# Coercive field of a homogeneous Landau ferroelectric gate layer: limits and scaling

## Premises and result

- Polarisation $P$ is uniform and lies along the film normal. Fields are positive along the same axis.
- Energy density: $f=\tfrac12 aP^2+\tfrac14 bP^4-EP$, with $a<0$, $b>0$. Write $A=-a>0$.
- Relaxation at imposed field: $\Gamma\,\dot P=-\partial f/\partial P$, with $\Gamma>0$.
- The intrinsic coercive field $E_c$ is the magnitude of the opposing field at which a polarised state loses stability.

Stationary states obey
$$E=-AP+bP^3 .$$
A small deviation decays if $dE/dP=-A+3bP^2>0$. At $E=0$ the stable states are $\pm P_r$, with $P_r=\sqrt{A/b}$. The upper branch ends where $dE/dP=0$, at $P=P_r/\sqrt3$. Inserting this into the equation of state gives $E=-E_c$, with
$$E_c=\frac{2AP_r}{3\sqrt3}=\frac{2A^{3/2}}{3\sqrt{3b}} .$$
For $a\ge0$ the slope $a+3bP^2$ is nowhere negative, $E(P)$ is monotonic, and there is no loop.

## Dimensional analysis

In terms of volt, metre and coulomb, $A$ has unit V m/C and $b$ has unit V m⁵/C³. Try $E_c=k\,A^x b^y t^z$, with film thickness $t$ and a pure number $k$:

- volt: $x+y=1$
- coulomb: $-x-3y=0$
- metre: $x+5y+z=-1$

Hence $x=\tfrac32$, $y=-\tfrac12$, $z=0$. Dimensions fix both exponents and exclude thickness. The stability calculation supplies $k=2/(3\sqrt3)$. Consequences:

- The bare film's coercive voltage is $E_ct$, linear in $t$.
- At fixed $b$, $E_c\propto A^{3/2}$. At fixed $P_r$, $E_c\propto A$.
- At fixed $A$, $E_c\propto b^{-1/2}$.

## Bare film: one ratio, two regimes

Set $p=P/P_r$ and $e=E/(AP_r)$. Then
$$e=p^3-p,\qquad e=\frac{E\,b^{1/2}}{A^{3/2}},\qquad e_c=\frac{2}{3\sqrt3}.$$
Follow the upper branch.

**Small field.** Put $p=1+\delta$, so $2\delta+3\delta^2+\delta^3=e$. Solving order by order,
$$p=1+\frac e2-\frac{3e^2}{8}+O(e^3).$$

**Large positive field.** Put $p=e^{1/3}+c\,e^{-1/3}$. The terms of order $e^{1/3}$ cancel if $3c=1$, so
$$p=e^{1/3}+\frac{1}{3e^{1/3}}+\dots$$

**Close to switching.** Put $e=-e_c+\eta$ and $p=1/\sqrt3+\delta$. Then $\sqrt3\,\delta^2+\delta^3=\eta$, and the stable root is
$$\delta=\sqrt{\frac{\eta}{\sqrt3}}-\frac{\eta}{6}+O(\eta^{3/2}).$$
The slope $de/dp$ vanishes as $2\cdot3^{1/4}\sqrt\eta$, so the differential susceptibility diverges as $\eta^{-1/2}$. At $e=-e_c$ the cubic factorises:
$$p^3-p+e_c=\left(p-\tfrac1{\sqrt3}\right)^2\left(p+\tfrac2{\sqrt3}\right).$$
The film therefore jumps from $p=1/\sqrt3$ to $p=-2/\sqrt3$, a change of $\sqrt3\,P_r$ in magnitude.

**Crossover.** The leading forms $p=1$ and $p=e^{1/3}$ meet at $e=1$, or $E_\times=AP_r=(3\sqrt3/2)E_c$. Each parameter enters through $e$, so its regimes follow:

| Varied, others fixed | Side with $e\ll1$ | Side with $e\gg1$ | Crossover |
|---|---|---|---|
| $E$ | small $E$ | large $E$ | $A^{3/2}b^{-1/2}$ |
| $A$ | large $A$ | small $A$ | $(E^2b)^{1/3}$ |
| $b$ | small $b$ | large $b$ | $A^3/E^2$ |

In the original variables the two sides read
$$P=\sqrt{\frac Ab}+\frac{E}{2A}-\dots,\qquad P=\left(\frac Eb\right)^{1/3}+\frac{A}{3b^{2/3}E^{1/3}}+\dots$$

## Numbers for the bare film

Take a model film of the Zr-doped HfO₂ kind, of thickness 10 nm. Its coefficients are assumed: $A=$ 10⁹ V m/C and $b=$ 2.5 × 10¹⁰ V m⁵/C³. All numbers below belong to this model.

| Quantity | Value |
|---|---|
| $P_r$ | 0.200 C/m² |
| $E_c$ | 0.0770 V/nm |
| $E_ct$ | 0.770 V |
| $E_\times$ | 0.200 V/nm |
| $E_\times/E_c$ | 2.60 |

At an applied field of 0.05 V/nm along $P$, $e=$ 0.250, on the small-field side. At this field the crossover would be reached by lowering $A$ to 3.97 × 10⁸ V m/C, or by raising $b$ to 4.00 × 10¹¹ V m⁵/C³, the other coefficient being held.

## Gate stack: an interface layer in series

Now add a linear layer of thickness $s$ and relative permittivity $\kappa$. Further premises:

- Both outer boundaries are equipotentials.
- The inner interface carries no free charge.
- The ferroelectric displacement is $\varepsilon_0E_f+P$, so $P$ contains the film's whole polarisation.
- $V$ is measured from any constant work-function offset.

Continuity of displacement and the sum of voltage drops give
$$\varepsilon_0E_f+P=\varepsilon_0\kappa E_i,\qquad V=tE_f+sE_i .$$
Eliminate $E_i$ and define $w=s/\kappa$, $u=t+w$:
$$V=uE_f+\frac{wP}{\varepsilon_0}.$$
With $E_f=-AP+bP^3$ this becomes
$$\frac Vu=-A\left(1-\frac{\ell}{u}\right)P+bP^3,\qquad \ell=\frac{w}{\lambda},\qquad \lambda=\varepsilon_0A .$$

At fixed $V$, relaxation reads $\Gamma\dot P=[V-V(P)]/u$, where $V(P)$ is the stationary relation above. Stability therefore requires $dV/dP>0$. The bare-film algebra carries over with $A\to A(1-\ell/u)$. For $u>\ell$,
$$V_c=E_c\,u\left(1-\frac{\ell}{u}\right)^{3/2},\qquad P(V=0)=\pm P_r\sqrt{1-\frac{\ell}{u}} .$$
For $u\le\ell$ the relation $V(P)$ is monotonic and the voltage loop is closed. If $\lambda<1$, this happens at the finite thickness $t_c=\ell-w$. If $\lambda\ge1$, then $\ell\le w<u$ and the loop stays open for every $t>0$.

## Thick and thin limits

Let $\tau=u-\ell$ be the excess over the closing point. Then
$$V_c=E_c\,\frac{\tau^{3/2}}{(\tau+\ell)^{1/2}} .$$

**Thick side, $\tau\gg\ell$.** Expanding $(1-\ell/u)^{3/2}$,
$$V_c=E_c\left(u-\frac{3\ell}{2}+\frac{3\ell^2}{8u}+\dots\right).$$
In terms of $t$, the first two terms are $E_c[t-(3/(2\lambda)-1)w]$. At this order the interface shifts the linear law $E_ct$ by a constant, downwards if $\lambda<\tfrac32$.

**Thin side, $0<\tau\ll\ell$.** Expanding $(1+\tau/\ell)^{-1/2}$,
$$V_c=E_c\,\frac{\tau^{3/2}}{\ell^{1/2}}\left(1-\frac{\tau}{2\ell}+\dots\right).$$

**Crossover.** The leading forms $E_c\tau$ and $E_c\tau^{3/2}\ell^{-1/2}$ meet at $\tau=\ell$, that is $u=2\ell$.

The same ratio $\ell/u$ governs the other stack parameters. For $\lambda<1$ at the closing point, and with the remaining parameters fixed:

| Parameter | Loop closes at | Crossover $u=2\ell$ | Open side |
|---|---|---|---|
| $t$ | $\ell-w$ | $2\ell-w$ | larger $t$ |
| $s$ | $\kappa\lambda t/(1-\lambda)$ | $\kappa\lambda t/(2-\lambda)$ | smaller $s$ |
| $\kappa$ | $s(1-\lambda)/(\lambda t)$ | $s(2-\lambda)/(\lambda t)$ | larger $\kappa$ |
| $A$ | $w/(\varepsilon_0u)$ | $2w/(\varepsilon_0u)$ | larger $A$ |

The two expansions supply the corrections for each row after inserting $\tau$ and $\ell$. For $A$, the prefactor $E_c\propto A^{3/2}$ varies as well. The coefficient $b$ does not enter $\ell/u$: $V_c\propto b^{-1/2}$ throughout, with no crossover.

## Numbers for the stack

Assume an interface layer with $s=$ 0.5 nm and $\kappa=$ 20. Then $\lambda=$ 0.00885, $w=$ 0.0250 nm and $\ell=$ 2.82 nm.

| Parameter | Model value | Loop closes at | Crossover |
|---|---|---|---|
| $t$ (nm) | 10 | 2.80 | 5.62 |
| $s$ (nm) | 0.5 | 1.79 | 0.889 |
| $\kappa$ | 20 | 5.60 | 11.2 |
| $A$ (V m/C) | 10⁹ | 2.82 × 10⁸ | 5.63 × 10⁸ |

The model film lies on the thick side. Its coercive voltage falls from 0.770 V without the interface to 0.470 V with it. The zero-voltage polarisation falls from 0.200 to 0.170 C/m².

Thickness scaling at fixed interface, with the expansions taken to the orders written above:

| $t$ (nm) | Side | $V_c$, closed form (V) | $V_c$, expansion (V) |
|---|---|---|---|
| 3.5 | thin | 0.0241 | 0.0236 |
| 4 | thin | 0.0505 | 0.0475 |
| 10 | thick | 0.470 | 0.469 |
| 20 | thick | 1.23 | 1.23 |

## Thickness window at a given drive voltage

Switching by a slowly applied voltage of magnitude $V_m$ requires $V_c<V_m$. For $u>\ell$,
$$\frac{d\ln V_c}{du}=\frac{3}{2(u-\ell)}-\frac{1}{2u}>0,$$
so $V_m$ sets an upper thickness. With $y=u/\ell$ and $q=V_m/(E_c\ell)$, the boundary obeys
$$(y-1)^3=q^2y .$$

- $q\ll1$: $y=1+q^{2/3}+\tfrac13q^{4/3}+\dots$ The window above the closing point shrinks as $V_m^{2/3}$.
- $q\gg1$: $y=q+\tfrac32-\dfrac{3}{8q}+\dots$ The upper thickness grows linearly with $V_m$.
- The leading forms of $y-1$, namely $q^{2/3}$ and $q$, meet at $q=1$.

For $V_m=$ 0.3 V the model has $q=$ 1.38. A voltage loop that this drive can switch exists for $t$ between 2.80 nm and 7.69 nm. Without the interface the upper bound is $V_m/E_c=$ 3.90 nm and the lower bound is zero. The interface thus raises both bounds: it closes the loop in thinner films and lowers the coercive voltage of thicker ones.

With the interface layer, the coercive voltage lies below that of the bare film at every thickness shown, so its curve meets the drive voltage $V_m=$ 0.3 V at a larger thickness. Both curves are for $A=$ 10⁹ V m/C and $b=$ 2.5 × 10¹⁰ V m⁵/C³, and the layer has $s=$ 0.5 nm and $\kappa=$ 20. The thickness axis starts just above the closing point, where the coercive voltage of the stack goes to zero while that of the bare film stays finite.

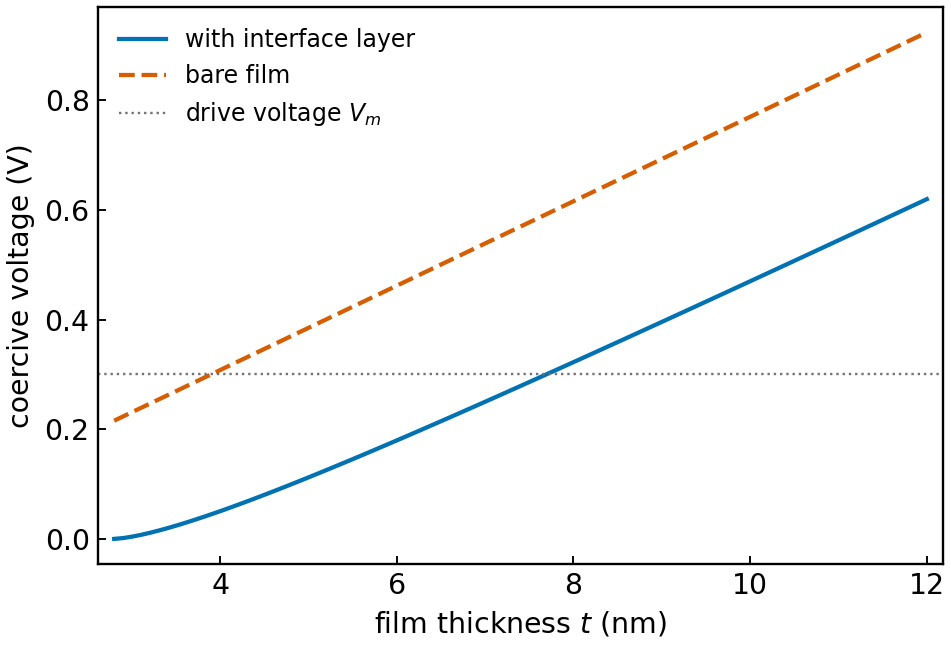

